# Carbon-loss depth in a low-k film: which flux moves the front?

Oxygen atoms from a CO2 strip plasma diffuse into a porous low-k film and remove its methyl groups. The depth $x(t)$ of the methyl-free layer follows from a model with these premises:

- At the film surface, $z=0$, the atom density is held at $n_0$.
- The flux per film area is $J=-D\,dn/dz$, with $D$ the effective diffusion coefficient.
- In the damaged layer, $0<z<x$, atoms recombine at the rate $Dn/L^2$ per film volume. This defines the recombination length $L$.
- At the sharp front, $z=x$, atoms react instantly with methyl, so $n(x)=0$.
- Methyl has density $N$ per film volume, and each group uses up $m$ atoms.
- The atom profile is quasi-steady: $D\,n''=Dn/L^2$ at each instant.
- The layer starts at $x(0)=0$, and the film is thicker than $x$.

The profile that meets both boundary conditions is

$$n(z)=n_0\,\frac{\sinh[(x-z)/L]}{\sinh(x/L)} .$$

Time is measured in units of $t_c$:

$$\tau=\frac{t}{t_c},\qquad t_c=\frac{mNL^2}{Dn_0}.$$

**Model values.** The oxygen-atom density is $n_0$ = 5 × 10¹² cm⁻³, and the strip lasts 60 s. The other values are assumed: $D$ = 10⁻³ cm²/s, $L$ = 20 nm, $N$ = 5 × 10²¹ cm⁻³, $m$ = 3 and a film thickness of 200 nm. They give $t_c$ = 12 s and, at the end of the strip, $\tau$ = 5.

## Wrong attempt

> **This derivation is wrong. Do not use its result.**
>
> The flux entering the film is
>
> $$J(0)=\frac{Dn_0}{L}\coth\frac{x}{L}.$$
>
> Each methyl group takes $m$ atoms, so
>
> $$mN\frac{dx}{dt}=J(0).$$
>
> Separating the variables gives $\tanh(x/L)\,dx=(L/t_c)\,dt$. Integration from $x(0)=0$ gives $\ln\cosh(x/L)=\tau$, hence
>
> $$x_{\text{wrong}}=L\,\operatorname{arccosh}\!\left(e^{\tau}\right).$$
>
> After 60 s the depth would be 114 nm.

## The symptom

Switch recombination off by letting $L\to\infty$ with $D$, $n_0$, $N$, $m$ and $t$ fixed. The profile becomes a straight line, the flux is $Dn_0/x$ at every depth, and the front obeys $mN\,dx/dt=Dn_0/x$. Therefore

$$x_{\text{free}}=\sqrt{\frac{2Dn_0t}{mN}}=L\sqrt{2\tau}.$$

Now set $y=\sqrt{2\tau}$ and compare two series:

$$\cosh y=\sum_{k\ge0}\frac{y^{2k}}{(2k)!}\;<\;\sum_{k\ge0}\frac{y^{2k}}{2^k\,k!}=e^{y^2/2}=e^{\tau}\qquad(y>0).$$

The inequality holds because $(2k)!\ge 2^k k!$, with strict inequality from $k=2$ on. So $x_{\text{wrong}}>x_{\text{free}}$ at every $t>0$: the attempt claims that losing atoms on the way makes the damage deeper. After 60 s, the depth without any recombination is 63.2 nm, less than the attempt's value.

## The faulty line

The faulty line is $mN\,dx/dt=J(0)$. Integrating the recombination rate over the damaged layer gives

$$J(0)-J(x)=\int_0^x\frac{Dn}{L^2}\,dz=\frac{Dn_0}{L}\tanh\frac{x}{2L}>0 .$$

These atoms recombine before they reach the front. The faulty line counts them as methyl removed.

## Mended derivation

The flux that reaches the front is

$$J(x)=-D\left.\frac{dn}{dz}\right|_{z=x}=\frac{Dn_0}{L\,\sinh(x/L)} .$$

The methyl balance at the front is therefore

$$mN\frac{dx}{dt}=\frac{Dn_0}{L\,\sinh(x/L)} .$$

Separate the variables and integrate from $x(0)=0$:

$$\int_0^x\sinh\frac{x'}{L}\,dx'=L\left(\cosh\frac{x}{L}-1\right)=\frac{Dn_0t}{mNL}.$$

The depth is

$$\boxed{x=L\,\operatorname{arccosh}\!\left(1+\frac{Dn_0t}{mNL^2}\right)}$$

Its two limits give the crossover, with $t_c$ as its time scale:

- For $\tau\ll1$, $\cosh(x/L)-1\approx x^2/2L^2$, so $x\approx L\sqrt{2\tau}$: square-root growth, independent of $L$.
- For $\tau\gg1$, $\cosh(x/L)\approx e^{x/L}/2$, so $x\approx L\ln(2\tau)$: logarithmic growth.

The symptom is gone. Since $\cosh y>1+y^2/2=1+\tau$, the mended depth lies below $x_{\text{free}}$.

## Size of the error

| Time (s) | $\tau$ | Mended depth (nm) | No recombination (nm) | Wrong depth (nm) |
|---|---|---|---|---|
| 3 | 0.250 | 13.9 | 14.1 | 14.7 |
| 12 | 1 | 26.3 | 28.3 | 33.1 |
| 60 | 5 | 49.6 | 63.2 | 114 |

At the end of the strip the wrong depth is too large by 64.3 nm, a factor of 2.30. At the mended depth, the two fluxes differ by

$$\frac{J(0)}{J(x)}=\cosh\frac{x}{L}=1+\tau,$$

which is 6 at that moment.

The slip hides in short strips. To leading order in small $\tau$,

$$\frac{x_{\text{wrong}}}{x}\approx1+\frac{\tau}{4},$$

because $(x_{\text{wrong}}/L)^2\approx2\tau+2\tau^2/3$ and $(x/L)^2\approx2\tau-\tau^2/3$. For $\tau\gg1$ the wrong depth grows linearly, $x_{\text{wrong}}\approx L(\tau+\ln2)$, while the mended depth grows logarithmically, so their ratio increases without bound.

The plot below shows the three depths against time, with $n_0$ = 5 × 10¹² cm⁻³, $D$ = 10⁻³ cm²/s, $L$ = 20 nm, $N$ = 5 × 10²¹ cm⁻³ and $m$ = 3 held fixed. The curves nearly coincide at first and then fan out: the wrong depth runs above the curve without recombination and becomes almost straight, while the mended depth stays below it and flattens.

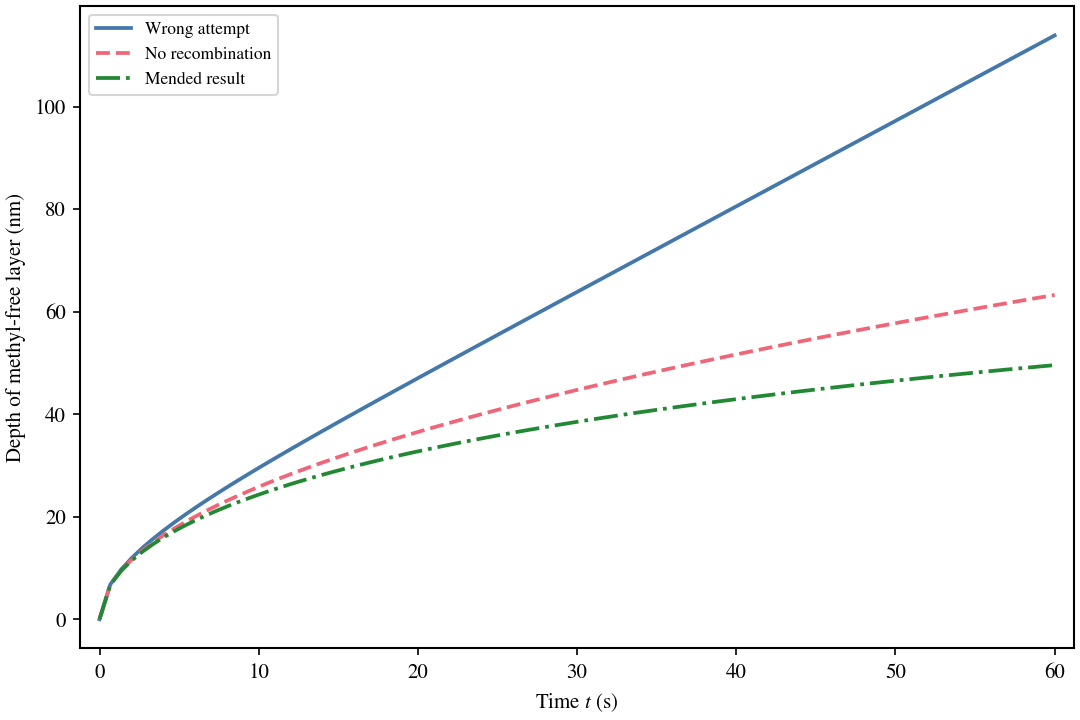

